\section{Heat transfer coefficient of a low-pressure backside gas}

The gas between a wafer and its chuck carries part of the heat that an ion beam deposits in the wafer. The derivation below finds the heat transfer coefficient of this gas when its molecules cross the gap without colliding with one another. It counts three things in turn: how many molecules cross, how much energy a thermal molecule carries, and what share of the possible energy exchange takes place at the two surfaces.

\subsection{Geometry, signs and premises}

The back of the wafer is surface 1 at temperature $T_1$. The chuck is surface 2 at temperature $T_2$. Both are treated as infinite parallel planes a distance $g$ apart, with the $z$ axis normal to them and pointing from wafer to chuck. The heat flux $q$ is the energy carried by the gas per unit area and time, positive when it leaves the wafer. With $\Delta T=T_1-T_2$, the heat transfer coefficient is defined as
\begin{equation}
h=\lim_{\Delta T\to 0}\frac{q}{\Delta T}\qquad\text{at fixed pressure } p .
\end{equation}
Here $p$ is the normal force per unit area that the gas in the gap exerts on either surface. Radiation and solid contact are separate heat paths and are not counted in $h$.

The premises are as follows.
\begin{enumerate}
\item The gas is classical, ideal and in a steady state. Its molecules, of mass $m$, do not collide with one another in the gap.
\item The surfaces neither absorb nor release gas on balance. Equal numbers of molecules therefore cross any plane of constant $z$ in the two directions.
\item The heat capacity per molecule at constant volume, $c_v$, is constant over the temperatures used. In equilibrium the internal energy of a molecule is statistically independent of its velocity.
\item Each surface has a constant energy accommodation coefficient, $a_1$ or $a_2$, with $0<a_i\le 1$. It applies to the total energy of a molecule, translational and internal.
\item For $T_1=T_2=T$ the gas is in equilibrium at $T$. At fixed $p$, the crossing rate changes continuously as $\Delta T$ departs from zero.
\end{enumerate}

\subsection{Step 1: how many molecules cross}

Let $\Gamma$ be the number of molecules that cross unit area per unit time in one direction. In equilibrium at temperature $T$ and number density $n$, the velocity component $v_z$ has the Maxwell distribution. A molecule with $v_z>0$ contributes to the crossing rate in proportion to $v_z$, so
\begin{equation}
\Gamma_0=n\sqrt{\frac{m}{2\pi k_BT}}\int_0^\infty v_z\,
e^{-mv_z^2/(2k_BT)}\,dv_z .
\end{equation}
The integral equals $k_BT/m$, which gives
\begin{equation}
\Gamma_0=n\sqrt{\frac{k_BT}{2\pi m}} .
\end{equation}
The ideal gas law $p=nk_BT$ removes the density:
\begin{equation}
\Gamma_0=\frac{p}{\sqrt{2\pi m k_BT}} .
\label{eq:rate}
\end{equation}

\subsection{Step 2: how much energy a crossing molecule carries}

Fast molecules cross a plane more often than slow ones. The mean energy of a crossing molecule must therefore be weighted with $v_z$. For the normal motion this weighting gives
\begin{equation}
\left\langle \tfrac12 mv_z^2\right\rangle_{\text{cross}}
=\frac{\displaystyle\int_0^\infty \tfrac12 mv_z^3\,e^{-mv_z^2/(2k_BT)}\,dv_z}
{\displaystyle\int_0^\infty v_z\,e^{-mv_z^2/(2k_BT)}\,dv_z}=k_BT .
\end{equation}
The second equality follows from $\int_0^\infty v^3e^{-bv^2}dv=1/(2b^2)$ and $\int_0^\infty v\,e^{-bv^2}dv=1/(2b)$ with $b=m/(2k_BT)$: the ratio of the integrals is $1/b$, and $m/(2b)=k_BT$.

The two velocity components parallel to the surface are independent of $v_z$, so the weighting leaves their means unchanged. Each contributes $k_BT/2$. The translational energy per crossing molecule is thus $2k_BT$, while a molecule in the volume of the gas has $3k_BT/2$ on average.

The internal energy is also independent of $v_z$. Since $c_v$ includes the translational part $3k_B/2$, the internal energy is $(c_v-3k_B/2)T$ plus a constant. The constant cancels in the heat flux because equal numbers of molecules cross in the two directions, and it is set to zero. The total energy per crossing molecule becomes
\begin{equation}
\varepsilon(T)=2k_BT+\left(c_v-\tfrac32k_B\right)T
=\left(c_v+\tfrac12k_B\right)T .
\end{equation}

For an ideal gas, the heat capacities per molecule satisfy $c_p-c_v=k_B$. With the ratio $\gamma=c_p/c_v$ this gives $c_v=k_B/(\gamma-1)$, and therefore
\begin{equation}
\varepsilon(T)=CT,\qquad
C=k_B\left(\frac{1}{\gamma-1}+\frac12\right)
=\frac{k_B}{2}\,\frac{\gamma+1}{\gamma-1} .
\label{eq:C}
\end{equation}

\subsection{Step 3: what the surfaces exchange}

Let $e_1$ be the mean energy of the molecules that leave the wafer, and $e_2$ that of the molecules that leave the chuck. Without collisions in the gap, each group reaches the opposite surface with its energy unchanged. The molecules that arrive at the wafer thus carry $e_2$ on average, and those that arrive at the chuck carry $e_1$.

The accommodation coefficient is the actual energy change at a surface divided by the change for full thermal adjustment. A fully adjusted molecule leaves surface $i$ with mean energy $CT_i$. Hence
\begin{align}
e_2-e_1&=a_1\,(e_2-CT_1),\label{eq:acc1}\\
e_1-e_2&=a_2\,(e_1-CT_2).\label{eq:acc2}
\end{align}
For $a_1=1$ the first relation gives $e_1=CT_1$, as full adjustment requires. As $a_1\to0$ it gives $e_1\to e_2$, which is reflection without energy exchange.

Write $D=e_1-e_2$ for the net energy carried per pair of opposite crossings. Equations \eqref{eq:acc1} and \eqref{eq:acc2} can be solved for the individual energies in terms of $D$:
\begin{equation}
e_2=CT_1-\frac{D}{a_1},\qquad e_1=CT_2+\frac{D}{a_2} .
\label{eq:streams}
\end{equation}
Subtracting the first from the second gives an equation for $D$ alone,
\begin{equation}
D=-C\Delta T+D\left(\frac1{a_1}+\frac1{a_2}\right),
\end{equation}
so that
\begin{equation}
D\left(\frac1{a_1}+\frac1{a_2}-1\right)=C\Delta T .
\end{equation}
The bracket is at least 1, because neither coefficient exceeds 1, and the division is allowed. The result is
\begin{equation}
D=a_{\text{eff}}\,C\,\Delta T,\qquad
a_{\text{eff}}=\frac{a_1a_2}{a_1+a_2-a_1a_2} .
\label{eq:aeff}
\end{equation}

\subsection{Step 4: the heat transfer coefficient}

In unit time, $\Gamma$ molecules per unit area carry $e_1$ away from the wafer and $\Gamma$ molecules carry $e_2$ towards it. The heat flux is
\begin{equation}
q=\Gamma(e_1-e_2)=\Gamma\,a_{\text{eff}}\,C\,\Delta T .
\label{eq:flux}
\end{equation}
The factor $\Delta T$ is already explicit. In the limit $\Delta T\to0$, the crossing rate can therefore be replaced by its equilibrium value \eqref{eq:rate}; the continuity premise justifies this. With $C$ from \eqref{eq:C},
\begin{equation}
h=\Gamma_0\,a_{\text{eff}}\,C
=a_{\text{eff}}\,\frac{p}{\sqrt{2\pi mk_BT}}\;
\frac{k_B}{2}\,\frac{\gamma+1}{\gamma-1} .
\end{equation}
Since $k_B/\sqrt{k_B}=\sqrt{k_B}$, the final form is
\begin{equation}
\boxed{\;h=\frac{a_{\text{eff}}}{2}\,\frac{\gamma+1}{\gamma-1}\;
p\,\sqrt{\frac{k_B}{2\pi mT}}\;}
\label{eq:h}
\end{equation}

The units agree: $\sqrt{k_BT/m}$ is a speed, so the square root in \eqref{eq:h} is a speed divided by a temperature. Pressure times speed is power per area, and $h$ is power per area and temperature.

Three design consequences follow directly.
\begin{itemize}
\item At fixed $T$ and fixed accommodation coefficients, $h$ is proportional to $p$. Doubling the gap pressure doubles the heat carried per kelvin.
\item The gap width $g$ does not appear. A wider gap lengthens each flight, but at fixed pressure the number of molecules that strike unit area per unit time stays the same.
\item From \eqref{eq:aeff}, $1/a_{\text{eff}}=1/a_1+(1/a_2-1)\ge1/a_1$, and the same holds with the indexes exchanged. The effective coefficient cannot exceed the smaller of $a_1$ and $a_2$.
\end{itemize}

\subsection{Step 5: a finite temperature difference}

Equation \eqref{eq:flux} holds for finite $\Delta T$ as well, but $\Gamma$ then depends on the velocity distributions. One further premise fixes them: each stream is half of a Maxwell distribution, and its internal energy belongs to the same temperature. Let these temperatures be $\theta_1=e_1/C$ for the stream that leaves the wafer and $\theta_2=e_2/C$ for the other. Equations \eqref{eq:streams} and \eqref{eq:aeff} give
\begin{equation}
\theta_1=T_2+\frac{a_{\text{eff}}}{a_2}\Delta T,\qquad
\theta_2=T_1-\frac{a_{\text{eff}}}{a_1}\Delta T .
\end{equation}

The mean normal momentum of a crossing molecule in stream $i$ is
\begin{equation}
\frac{\displaystyle\int_0^\infty mv_z^2\,e^{-mv_z^2/(2k_B\theta_i)}\,dv_z}
{\displaystyle\int_0^\infty v_z\,e^{-mv_z^2/(2k_B\theta_i)}\,dv_z}
=\sqrt{\frac{\pi mk_B\theta_i}{2}} .
\end{equation}
At a surface, the arriving stream gives up its normal momentum and the departing stream takes up momentum in the opposite direction. Both contributions push on the surface, and their sum is the pressure:
\begin{equation}
p=\Gamma\sqrt{\frac{\pi mk_B}{2}}\left(\sqrt{\theta_1}+\sqrt{\theta_2}\right).
\end{equation}
Solving for the crossing rate yields
\begin{equation}
\Gamma=\frac{2p}{\sqrt{2\pi mk_B}\,\left(\sqrt{\theta_1}+\sqrt{\theta_2}\right)} .
\label{eq:finite}
\end{equation}
For $\theta_1=\theta_2=T$ this reduces to \eqref{eq:rate}.

Now let $h$ be evaluated at the wafer temperature, $T=T_1$. Dividing \eqref{eq:flux} by $h\Delta T$ and expanding the square roots to first order in $\Delta T/T_1$ gives
\begin{equation}
\frac{q}{h\,\Delta T}=\frac{2\sqrt{T_1}}{\sqrt{\theta_1}+\sqrt{\theta_2}}
\approx1+\frac{\Delta T}{4T_1}
\left(1+\frac{a_{\text{eff}}}{a_1}-\frac{a_{\text{eff}}}{a_2}\right).
\label{eq:correction}
\end{equation}
The correction vanishes with $\Delta T$, in agreement with the definition of $h$.

\subsection{Step 6: a test of collisionless crossing}

The premise of free flight can be tested with a hard-sphere model. For spheres of diameter $d$ in a uniform equilibrium gas, Maxwell's mean free path is
\begin{equation}
\lambda=\frac{k_BT}{\sqrt2\,\pi d^2p} .
\end{equation}
As a simplification, this value is used for molecules of every speed. A molecule that leaves a surface at angle $\varphi$ to the normal travels the distance $g/\cos\varphi$ to the other side.

In an isotropic gas, the number of directions between $\varphi$ and $\varphi+d\varphi$ is proportional to $\sin\varphi\,d\varphi$, and the crossing rate adds the factor $\cos\varphi$. The normalised distribution of crossing angles is $2\sin\varphi\cos\varphi\,d\varphi$. The mean path is therefore
\begin{equation}
\int_0^{\pi/2}\frac{g}{\cos\varphi}\,2\sin\varphi\cos\varphi\,d\varphi=2g .
\end{equation}

The probability of at least one collision on a path $s$ is $1-e^{-s/\lambda}$, which is no larger than $s/\lambda$. Averaging over the angles, with $u=\cos\varphi$, gives the fraction of crossings that contain a collision:
\begin{equation}
P=\int_0^1 2u\left(1-e^{-g/(\lambda u)}\right)du\le\frac{2g}{\lambda} .
\label{eq:P}
\end{equation}
A small value of $2g/\lambda$ thus ensures that most crossings are free of collisions in this model.

\subsection{Numerical illustration: argon behind a hot SiC wafer}

A SiC wafer at $T_1=$ 700 K faces a chuck at $T_2=$ 680 K across a gap of 2 micrometres. The gap holds argon process gas at 200 Pa, with a molecular mass of 39.948 amu. The accommodation coefficients are assumed to be $a_1=$ 0.8 for the wafer and $a_2=$ 0.9 for the chuck, and the hard-sphere diameter is assumed to be 0.36 nm. The results are those of this model gap.

\textbf{Free flight.} At the wafer temperature the mean free path is 83.9 micrometres, which is 42.0 times the gap width. The bound $2g/\lambda$ is 0.0477, and the integral in \eqref{eq:P} gives a collision fraction of 0.0450. More than nine tenths of the crossings are free of collisions.

\textbf{Energy per molecule.} Argon is treated as a monatomic gas without internal energy, so $c_v=3k_B/2$ and $\gamma=5/3$. Equation \eqref{eq:C} then gives $C=2k_B$.

\textbf{Surfaces.} Equation \eqref{eq:aeff} gives $a_{\text{eff}}=$ 0.735, which is below both assumed coefficients.

\textbf{Crossing rate.} With $T=T_1$, equation \eqref{eq:rate} gives $\Gamma_0=$ 3.15 × 10²⁰ cm$^{-2}$\,s$^{-1}$.

\textbf{Heat transfer coefficient.} Equation \eqref{eq:h} gives
\begin{equation}
h=\text{63.9 W\,m$^{-2}$\,K$^{-1}$} .
\end{equation}

\textbf{Heat flux.} For the temperature difference of 20 K, the linear law $q=h\Delta T$ gives 0.128 W\,cm$^{-2}$. The two-stream rate \eqref{eq:finite} gives 0.129 W\,cm$^{-2}$, larger by a fraction of 0.0080. If the gas is the sole path by which heat leaves the wafer, this flux equals the beam power per unit area that the wafer can absorb in a steady state at the stated temperatures.

The heat flux $q$ is plotted against the chuck temperature $T_2$ for the two-stream rate and for the linear law, with the wafer held at 700 K, the argon at 200 Pa and the accommodation coefficients at their assumed values. The two curves meet at zero flux where the chuck is as hot as the wafer. As the chuck gets colder, the two-stream flux rises further and further above the linear law.

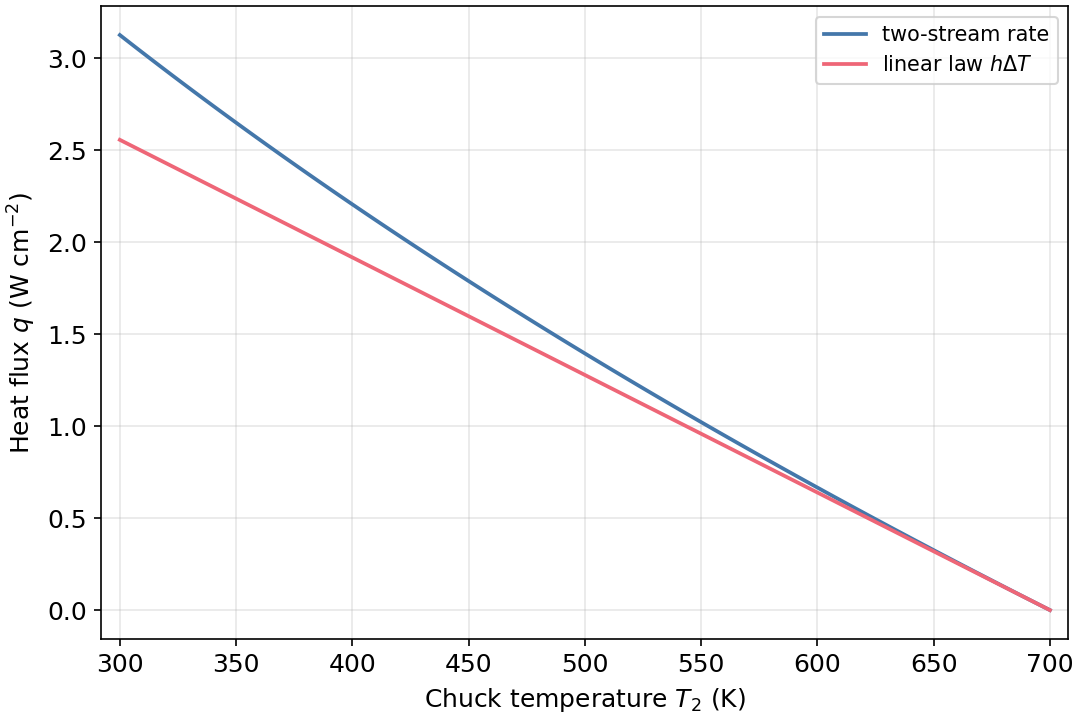

